# Uniform relative velocity at matched rotation speeds

## Premises and signs

**Lecturer:** A rotary polisher presses a wafer face down on a pad, and both turn. The claim is this: if the two angular velocities are equal, every point of the wafer slides over the pad at the same speed, which is the platen's angular speed times the distance between the two axes. Here are the premises.

1. The platen and its pad turn as one rigid body about a fixed vertical axis through the point $P$, with constant angular velocity $\omega_p\neq 0$.
2. The wafer and its carrier turn as one rigid body about a fixed vertical axis through the wafer centre $C$, with constant angular velocity $\omega_w$.
3. Both angular velocities are measured in the laboratory frame. They carry a sign, positive for anticlockwise rotation seen from above.
4. The contact is a horizontal plane, and the pad extends under the whole wafer.

The vector $\mathbf e$ runs from $P$ to $C$ and has length $e>0$. The vector $\mathbf r$ runs from $C$ to a point of the wafer, with length $r\le R$, where $R$ is the wafer radius. The unit vector $\mathbf z$ points up.

**Student:** Relative velocity of what with respect to what?

**Lecturer:** Pad minus wafer. At each contact spot, take the pad point and the wafer point that touch there at that instant:

$$\mathbf u=\mathbf v_{\rm pad}-\mathbf v_{\rm wafer}.$$

The opposite choice reverses $\mathbf u$ and leaves the sliding speed $|\mathbf u|$ unchanged.

## The velocity field

**Student:** Then I need the velocity of a point on a turning body. Can you get it without quoting it?

**Lecturer:** Put the origin on the axis. A body point at distance $\rho$ and polar angle $\theta$ has position $\mathbf x=\rho(\cos\theta,\sin\theta)$. The body is rigid, so $\rho$ is constant, and $\dot\theta=\omega$. Differentiating,

$$\dot{\mathbf x}=\omega\rho(-\sin\theta,\cos\theta)=\omega\,\mathbf z\times\mathbf x .$$

The last step holds because $\mathbf z\times$ turns a horizontal vector anticlockwise by a quarter turn and keeps its length.

**Student:** For the wafer the axis passes through $C$, so $\mathbf x=\mathbf r$. For the pad it passes through $P$, so the same spot has $\mathbf x=\mathbf e+\mathbf r$.

**Lecturer:** Yes, and that difference of origins carries the whole result. The two velocities are

$$\mathbf v_{\rm pad}=\omega_p\,\mathbf z\times(\mathbf e+\mathbf r),\qquad \mathbf v_{\rm wafer}=\omega_w\,\mathbf z\times\mathbf r .$$

The cross product is linear. Subtract and collect the terms in $\mathbf r$:

$$\mathbf u=\omega_p\,\mathbf z\times\mathbf e+\Delta\,\mathbf z\times\mathbf r,\qquad \Delta=\omega_p-\omega_w. \tag{1}$$

The first term is the same at every wafer point. The second carries all the dependence on position, and its factor is the difference of the angular velocities. For $\omega_w=\omega_p$ it vanishes:

$$\mathbf u=\omega_p\,\mathbf z\times\mathbf e,\qquad |\mathbf u|=|\omega_p|\,e. \tag{2}$$

The second equality uses the fact that a quarter turn keeps the length of $\mathbf e$.

## Three objections

**Student:** I object. The pad speed is $|\omega_p|$ times the distance from $P$. The side of the wafer far from $P$ therefore sits on faster pad than the near side. How can the sliding speed be equal?

**Lecturer:** The wafer moves too. Take points on the line through $P$ and $C$, at signed distance $s$ from $C$, with positive $s$ pointing away from $P$. Their velocities are all perpendicular to that line. Along the direction of $\mathbf z\times\mathbf e$ the pad has the component $\omega_p(e+s)$ and the wafer has $\omega_w s$. What is the difference at matched speeds?

**Student:** It is $\omega_p(e+s)-\omega_p s=\omega_p e$. On the far side the pad gains $\omega_p s$, and the wafer runs along with it by the same amount. On the near side $s$ is negative. There the pad's component along $\omega_p\mathbf z\times\mathbf e$ is smaller than at the centre, but the wafer moves against that direction and makes up the loss.

**Lecturer:** That is the cancellation in (1), written along one line.

**Student:** Second objection. If two bodies have the same angular velocity, neither turns relative to the other. Why do they rub at all?

**Lecturer:** Absence of relative rotation leaves relative translation. Equation (2) is a translation: one velocity vector for all points. It vanishes if $e=0$, because then the two bodies turn about one common axis like a single body. With $e>0$ and $\omega_p\ne0$ it does not vanish.

**Student:** Third objection. The wafer turns, so $\mathbf r$ changes with time for a marked point on it. You have treated $\mathbf r$ as a fixed vector.

**Lecturer:** Equation (1) is a statement about one instant, with $\mathbf r$ the position at that instant. It holds at every instant with the current $\mathbf r$. When $\Delta=0$, the current value of $\mathbf r$ drops out, so the marked point has the speed $|\omega_p|e$ throughout its motion.

## The sign of the carrier rotation

**Student:** Suppose the carrier turns at the same number of revolutions per minute, but clockwise while the platen turns anticlockwise. Are the speeds matched?

**Lecturer:** The magnitudes are, the angular velocities are not. Put $\omega_w=-\omega_p$ into (1).

**Student:** Then $\Delta=2\omega_p$, and

$$\mathbf u=\omega_p\,\mathbf z\times(\mathbf e+2\mathbf r).$$

This is zero at $\mathbf r=-\mathbf e/2$, halfway between the axes.

**Lecturer:** If $R\ge e/2$, that spot lies under the wafer, and the sliding speed there is zero. The condition for uniform speed is therefore $\omega_w=\omega_p$ with the sign included.

## Is matching necessary?

**Student:** You have shown that matching is sufficient. The second term of (1) changes the direction of $\mathbf u$ as well as its length. Could some unmatched pair change the direction and leave the length uniform?

**Lecturer:** Compute the length. A quarter turn preserves dot products, so $(\mathbf z\times\mathbf e)\cdot(\mathbf z\times\mathbf r)=\mathbf e\cdot\mathbf r$. Squaring (1) gives

$$|\mathbf u|^2=\omega_p^2e^2+2\omega_p\Delta\,\mathbf e\cdot\mathbf r+\Delta^2r^2. \tag{3}$$

Now compare two opposite points $\mathbf r$ and $-\mathbf r$ on the wafer. The middle term changes sign between them, so it drops out of the sum:

$$|\mathbf u(\mathbf r)|^2+|\mathbf u(-\mathbf r)|^2=2\omega_p^2e^2+2\Delta^2r^2 .$$

**Student:** If the speed were uniform, each term on the left would equal its value at the centre, $\omega_p^2e^2$. The sum would be $2\omega_p^2e^2$, and so $\Delta^2r^2=0$.

**Lecturer:** Choose a point with $r>0$, and $\Delta=0$ follows. Under our premises, the sliding speed is uniform over the wafer if and only if $\omega_w=\omega_p$.

## The view from the wafer

**Student:** The film is fixed to the wafer, so I care about what an observer riding on the wafer sees. Does that observer measure the same speed?

**Lecturer:** Let a frame turn with angular velocity $\Omega$ about $C$. A point at position $\mathbf r$ with laboratory velocity $\mathbf v$ has, relative to that frame, the velocity $\mathbf v-\Omega\,\mathbf z\times\mathbf r$. The touching pad and wafer points share the same $\mathbf r$. What happens in the difference?

**Student:** The frame term is subtracted from both and cancels. So $\mathbf u$ is the same vector, and its length is the same.

**Lecturer:** Its components along axes fixed to the wafer do change. At matched speeds $\mathbf u$ has a fixed direction in the laboratory, while the wafer axes turn with $\omega_w$. Relative to those axes, $\mathbf u$ turns with $-\omega_w$. Each wafer point is thus rubbed at constant speed from a direction that runs once through the full circle in each carrier revolution.

**Student:** Can I check that with the track of a single pad point, without using (1)?

**Lecturer:** Do it. Write $\omega$ for the common angular velocity and $D(\alpha)$ for the anticlockwise rotation by the angle $\alpha$. Let the wafer axes coincide with the laboratory axes at $t=0$, and let a pad point start at $\mathbf q$, measured from $P$.

**Student:** At time $t$ the pad point is at $D(\omega t)\mathbf q$ from $P$. Measured from $C$ it is at $D(\omega t)\mathbf q-\mathbf e$. To get its coordinates along the wafer axes, I rotate back by $\omega t$:

$$\mathbf s(t)=D(-\omega t)\left[D(\omega t)\mathbf q-\mathbf e\right]=\mathbf q-D(-\omega t)\,\mathbf e. \tag{4}$$

The vector $D(-\omega t)\mathbf e$ has constant length $e$ and turns uniformly. The track is a circle of radius $e$ around the fixed point $\mathbf q$.

**Lecturer:** And the speed on it?

**Student:** One circuit has length $2\pi e$ and takes the time $2\pi/|\omega|$. The motion is uniform, so the speed is $|\omega|e$. That agrees with (2).

**Lecturer:** Notice what depends on the pad point. Its starting position $\mathbf q$ sets the centre of the circle. Neither the radius nor the speed contains $\mathbf q$. The part of the circle that lies within distance $R$ of $C$ is the part on which this pad point passes under the wafer.

## A small mismatch

**Student:** Suppose the two speeds differ a little. How much uniformity do I lose?

**Lecturer:** Define the speed at the wafer centre and the relative size of the second term at the edge:

$$V=|\omega_p|e,\qquad \kappa=\frac{|\Delta|R}{V}.$$

Assume $\kappa<1$. The two terms of (1) have lengths $V$ and $|\Delta|r$. The triangle inequality gives

$$V-|\Delta|r\le|\mathbf u|\le V+|\Delta|r .$$

**Student:** Since $r\le R$, all speeds lie between $V(1-\kappa)$ and $V(1+\kappa)$. Are those limits reached?

**Lecturer:** They are reached when the two terms are parallel or antiparallel, which means $\mathbf r$ along the line of $\mathbf e$, at the edge $r=R$. Hence

$$|\mathbf u|_{\max}=V(1+\kappa),\qquad |\mathbf u|_{\min}=V(1-\kappa). \tag{5}$$

If $\omega_p\Delta>0$, equation (3) puts the maximum at the edge point farthest from $P$ and the minimum at the edge point nearest to $P$. If $\omega_p\Delta<0$, the two places are exchanged.

**Student:** Does the condition $\kappa<1$ have a geometrical meaning?

**Lecturer:** For $\Delta\ne0$, write (1) as

$$\mathbf u=\Delta\,\mathbf z\times\left(\mathbf r+\frac{\omega_p}{\Delta}\mathbf e\right).$$

This is a rotation with angular velocity $\Delta$ about the spot $\mathbf r_0=-(\omega_p/\Delta)\mathbf e$, where the sliding speed is zero. Its distance from $C$ is $V/|\Delta|=R/\kappa$. So $\kappa<1$ says that this spot lies outside the wafer. As $\Delta\to0$ it moves off to infinity, and the rotation goes over into the translation (2).

## From speed to removed depth

**Student:** The fast and slow places in (5) are fixed in the laboratory. A marked point on the wafer edge passes through both. Doesn't the removed depth even out?

**Lecturer:** To answer that we need a removal law. Add two premises. The film is removed according to Preston's law, $\dot h=k\,p\,|\mathbf u|$, where $h$ is the removed depth and $p$ the contact pressure. The coefficient $k$ and the pressure $p$ are uniform over the wafer and constant in time.

**Student:** At matched speeds that gives $h=k\,p\,|\omega_p|\,e\,t$ at every wafer point and every time $t$.

**Lecturer:** For unmatched speeds with $\omega_w\ne0$, follow a marked point at radius $r$. The angle $\varphi$ from $\mathbf e$ to $\mathbf r$ changes at the constant rate $\omega_w$, so a time average over one carrier revolution is an average over $\varphi$. With $x=|\Delta|r/V$, equation (3) gives the mean speed

$$\bar v(r)=\frac{V}{2\pi}\int_0^{2\pi}\sqrt{1+2x\cos\varphi+x^2}\;d\varphi . \tag{6}$$

**Student:** In (3) the middle term has the sign of $\omega_p\Delta$. You have written a plus.

**Lecturer:** A minus sign becomes a plus if $\varphi$ is shifted by $\pi$, and the integral over a full turn does not change under a shift. The same argument shows that $\bar v$ is an even function of $x$.

**Student:** So its expansion has no term linear in $x$, and the first correction is quadratic.

**Lecturer:** Find its coefficient. Use $\sqrt{1+y}=1+\tfrac12y-\tfrac18y^2+\dots$ with $y=2x\cos\varphi+x^2$.

**Student:** The term $\tfrac12y$ gives $x\cos\varphi+\tfrac12x^2$. The term $-\tfrac18y^2$ gives $-\tfrac12x^2\cos^2\varphi$ to second order. Together,

$$\sqrt{1+2x\cos\varphi+x^2}=1+x\cos\varphi+\tfrac12x^2\sin^2\varphi+O(x^3).$$

Over a full turn $\cos\varphi$ averages to 0 and $\sin^2\varphi$ to $\tfrac12$. Therefore

$$\bar v(r)=V\left[1+\tfrac14x^2+O(x^4)\right]. \tag{7}$$

The remainder is of fourth order because $\bar v$ is even in $x$.

**Lecturer:** You can also bound the mean without an expansion. The length of $\mathbf u$ is at least its component along $\omega_p\mathbf z\times\mathbf e$. With the same choice of $\varphi$ as in (6), that component is $V(1+x\cos\varphi)$, and its average is $V$. On the other side, the Cauchy–Schwarz inequality says that the square of a mean is at most the mean of the square, which here is $V^2(1+x^2)$. Hence

$$V\le\bar v(r)\le V\sqrt{1+x^2}. \tag{8}$$

**Student:** So after whole carrier revolutions the edge has lost at least as much film as the centre, whichever body turns faster.

**Lecturer:** Yes, under the stated premises. The sign of $\omega_p\Delta$ decides which side of the laboratory frame is fast. The averaged depth depends on $\Delta^2$.

## Numerical illustration

**Student:** Let me put in numbers. The wafer has a diameter of 200 mm and its centre is offset by 150 mm. The platen turns at 60 rpm and the carrier at 55 rpm, both anticlockwise.

**Lecturer:** Those speeds are not matched, so you need (1) with both terms. Start with the angular velocities.

**Student:** One revolution is $2\pi$ radians, so $\omega_p$ = 6.28 rad/s and $\omega_w$ = 5.76 rad/s. The difference is $\Delta$ = 0.524 rad/s. The centre slides at $V=\omega_pe$ = 0.942 m/s. With $R$ = 100 mm, the second term at the edge has the length $\Delta R$ = 0.0524 m/s, and $\kappa$ = 5.56 %.

**Lecturer:** Now compare three points on the line through the axes. Give velocity components along $\mathbf z\times\mathbf e$, in m/s, and add the sliding speed that results if the carrier is set to 60 rpm.

**Student:** Here they are.

| Wafer point | Pad | Wafer at 55 rpm | Sliding at 55 rpm | Sliding at 60 rpm |
|---|---|---|---|---|
| Edge nearest $P$ | 0.314 | −0.576 | 0.890 | 0.942 |
| Centre | 0.942 | 0 | 0.942 | 0.942 |
| Edge farthest from $P$ | 1.57 | 0.576 | 0.995 | 0.942 |

**Lecturer:** The last column is the uniform speed (2). The column before it holds the minimum, the central value and the maximum from (5). Where is the spot of zero sliding for the unmatched pair?

**Student:** At $V/\Delta$ = 1800 mm from the wafer centre, on the side of $P$. That is outside the wafer, as $\kappa<1$ requires.

**Lecturer:** And the removed depth?

**Student:** Under Preston's law with uniform $k$ and $p$, I integrate (6) at $r=R$. Over whole carrier revolutions the edge loses 0.0772 % more film than the centre. The quadratic term in (7) gives 0.0772 %. The instantaneous speed at the edge swings by 5.56 % either way, but the part linear in $\kappa$ averages out. With the carrier at 60 rpm, both the swing and the excess are zero, and every wafer point slides at 0.942 m/s.

The straight lines for the two edge points cross at the matched carrier speed, while the edge mean from (6) only touches the centre speed there and lies above it on both sides. The sliding speeds are plotted against the carrier speed, with the platen held at 60 rpm, the offset at 150 mm and the wafer diameter at 200 mm.

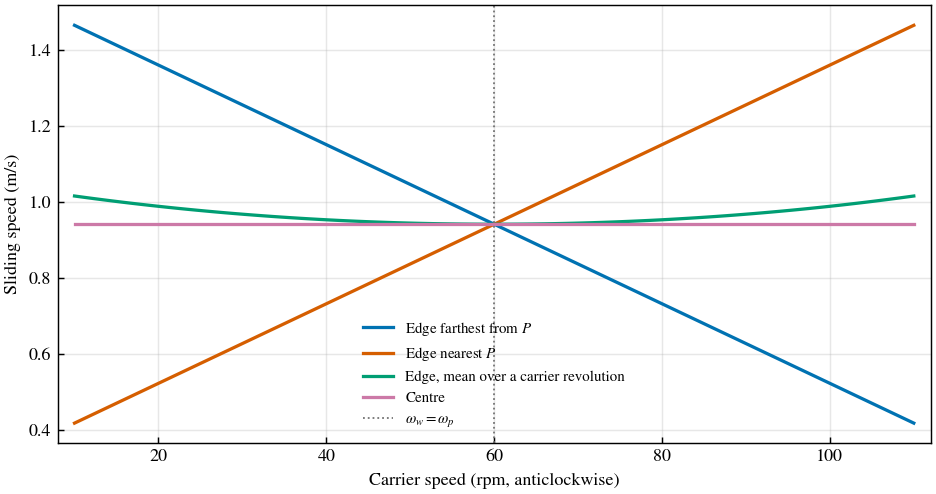

